# Ubbelohde effect: the assumption that proton modes stay in their ground state

## Conventions and premises

- $R$: O···O distance of a hydrogen bond O–H···O. $\Delta R = R_D - R_H$, so $\Delta R>0$ means expansion on deuteration.
- All bonds of the lattice share the same $R$. Energies and free energies are per bond.
- Frame energy $U(R)=\tfrac12 K(R-R_0)^2$, the same for both isotopes. The frame is static; its own vibrations are left out.
- Each bond carries three harmonic proton modes at fixed $R$: one stretch (s) and two equal bends (b), uncoupled from those of other bonds.
- $\omega_i$ and $\omega_i'=d\omega_i/dR$ belong to the H form and are taken at $R_0$.
- Heavy atoms are fixed during proton motion and $m_D=2m_H$. Force constants do not depend on the isotope, so the D form has $\omega_i/\sqrt2$ and $\omega_i'/\sqrt2$.
- Shifts of $R$ are kept to first order in the slopes $\omega_i'$.

## Result with the assumption

With every proton mode in its ground state, the frame moves in

$$E(R)=\tfrac12K(R-R_0)^2+\tfrac{\hbar}{2}\sum_i\omega_i(R).$$

Setting $dE/dR=0$ gives

$$R_H-R_0=-\frac{\hbar}{2K}\sum_i\omega_i',\qquad R_D-R_0=-\frac{\hbar}{2\sqrt2\,K}\sum_i\omega_i'.$$

Subtract:

$$\Delta R_0=\frac{\hbar}{2K}\left(1-\frac1{\sqrt2}\right)\left(\omega_s'+2\omega_b'\right).$$

Signs:

- $\omega_s'>0$: the stretch softens as the bond shortens. This term expands the bond on deuteration.
- $\omega_b'<0$: the bends stiffen as the bond shortens. This term contracts it.
- If $2|\omega_b'|>\omega_s'$, the model's weak-bond case, the net effect is contraction.
- Proton centred between equal sites: $V(x)=v(R/2+x)+v(R/2-x)$ has force constant $k=2v''(R/2)$, hence $dk/dR=v'''(R/2)$. For $v'''<0$ the stretch slope is negative too, and both terms contract.

## Where the assumption enters

It enters when $\hbar\omega_i/2$ is written for the contribution of a mode. At temperature $T$ the lattice at zero pressure minimises the free energy instead. Summing the levels $(n+\tfrac12)\hbar\omega_i$ gives

$$F(R)=\tfrac12K(R-R_0)^2+k_BT\sum_i\ln\left[2\sinh\frac{\hbar\omega_i(R)}{2k_BT}\right].$$

The force from one mode follows by differentiation:

$$-\frac{\hbar\omega_i'}{2}\coth\frac{\hbar\omega_i}{2k_BT}=-\hbar\omega_i'\left[\tfrac12+n(\omega_i)\right],\qquad n(\omega)=\frac1{e^{\hbar\omega/k_BT}-1}.$$

The ground-state assumption sets $n=0$ for both isotopes.

## The correction

Balance this force against $K(R-R_0)$ for H, repeat for D, and subtract:

$$\Delta R=\Delta R_0+\Delta R_T,\qquad
\Delta R_T=\frac{\hbar}{K}\sum_i\omega_i'\left[n(\omega_i)-\frac{1}{\sqrt2}\,n\!\left(\frac{\omega_i}{\sqrt2}\right)\right].$$

**Sign.** The function $x/(e^x-1)$ falls with $x$. Comparing it at $x=\hbar\omega_i/k_BT$ and at $x/\sqrt2$ shows that the bracket is negative. Each thermal term therefore opposes the zero-point term of its own mode. Warm bends contract the bond less on deuteration.

**Low temperature.** For $\omega_b<\omega_s$ the first term to appear comes from the deuterated bends:

$$\Delta R_T\simeq-\frac{\sqrt2\,\hbar\omega_b'}{K}\,e^{-\hbar\omega_b/(\sqrt2k_BT)}\qquad(T\to0).$$

The factor $\sqrt2$ is $2/\sqrt2$: two bends, each with slope $\omega_b'/\sqrt2$.

**High temperature.** Use $\coth y\simeq 1/y+y/3$ for $y\ll1$. The $1/y$ parts cancel between the isotopes, which leaves

$$\Delta R\simeq\frac{\hbar^2}{24Kk_BT}\sum_i\omega_i\omega_i'.$$

The isotope effect vanishes as $1/T$. The slopes are now weighted by $\omega_i$, which favours the stretch.

**Sign reversal needs competition.** The total contribution of a mode is

$$\frac{\hbar\omega_i'}{2K}\left[\coth y_i-\frac1{\sqrt2}\coth\frac{y_i}{\sqrt2}\right],\qquad y_i=\frac{\hbar\omega_i}{2k_BT}.$$

Since $y\coth y$ rises with $y$, this bracket is positive at every $T>0$. If all slopes have one sign, heating cannot reverse $\Delta R$. If they differ in sign, it can.

## Size in a model of ice Ih

**Geometry.** Take ideal tetrahedral angles, $\cos\theta=-1/3$. The lattice constant $a$ is the distance between second-neighbour oxygens:

$$a=2R\sin\frac{\theta}{2}=\sqrt{\tfrac83}\,R,\qquad \Delta a=\sqrt{\tfrac83}\,\Delta R.$$

The ideal structure has $c=\tfrac83R$, so $c$ changes by the same fraction as $a$.

**Assumed parameters.** The numbers below are the model's.

| Quantity | Assumed value |
|---|---|
| $\hbar\omega_s$ | 400 meV |
| $\hbar\omega_b$ (each of two) | 100 meV |
| $\hbar\omega_s'$ | +220 meV/Å |
| $\hbar\omega_b'$ (each of two) | −100 meV/Å |
| $K$ | 1.25 eV/Å² |

**Ground-state result.** $\Delta R_0=$ 0.234 pm, hence $\Delta a_0=$ 0.383 pm.

**With thermal occupation:**

| $T$ (K) | $\Delta R_T$ (pm) | $\Delta R$ (pm) | $\Delta a$ (pm) |
|---|---|---|---|
| 100 | 0.00294 | 0.237 | 0.387 |
| 175 | 0.0839 | 0.318 | 0.520 |
| 250 | 0.286 | 0.520 | 0.849 |

At 250 K the correction is 1.22 times $\Delta R_0$: it exceeds the result it corrects.

**Why so large.** The occupations themselves are small: $n=$ 0.00973 for an H bend and 0.0390 for a D bend. They reduce the bend contribution by 12.2 %. But the net zero-point effect is a difference of two larger terms. The relative correction from the bends is multiplied by

$$\frac{2|\omega_b'|}{\omega_s'-2|\omega_b'|}=10.$$

The stretch adds −2.46 × 10⁻⁵ pm to $\Delta R_T$ at this temperature.

**Check on the linearisation.** Keep $\omega_i(R)=\omega_i+\omega_i'(R-R_0)$ inside $F$ and minimise numerically for each isotope. At 250 K this gives $\Delta R=$ 0.523 pm, against 0.520 pm from the formula.

## A weaker bond: the sign depends on temperature

Lower the stretch slope to an assumed 180 meV/Å and keep the other parameters.

- $T=0$: the bends win, and $\Delta R_0=$ −0.234 pm, a contraction.
- High $T$: $\sum_i\omega_i\omega_i'>0$, an expansion.
- By continuity $\Delta R$ passes through zero in between. For these parameters it does so at 233 K.

The sign rule "bends win, so deuteration contracts" thus carries the premise $n=0$. At finite temperature the comparison is between the slopes weighted by the brackets above, not between the bare slopes.

The passage of $\Delta R$ through zero between the ground-state contraction and the thermal expansion is plotted against $T$ from $\Delta R=\Delta R_0+\Delta R_T$, for stretch slopes of 220 and 180 meV/Å with the other model parameters held fixed. Both curves start on their ground-state values $\Delta R_0$ and rise above them on heating. The curve for the weaker bond crosses zero at 233 K, while the other stays positive throughout.

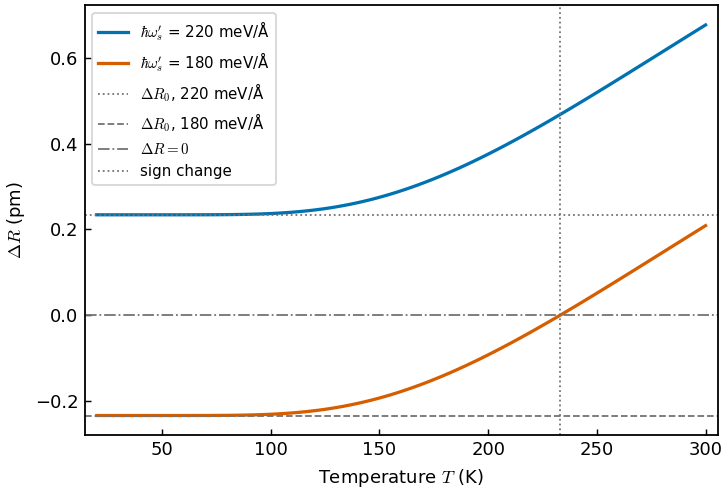

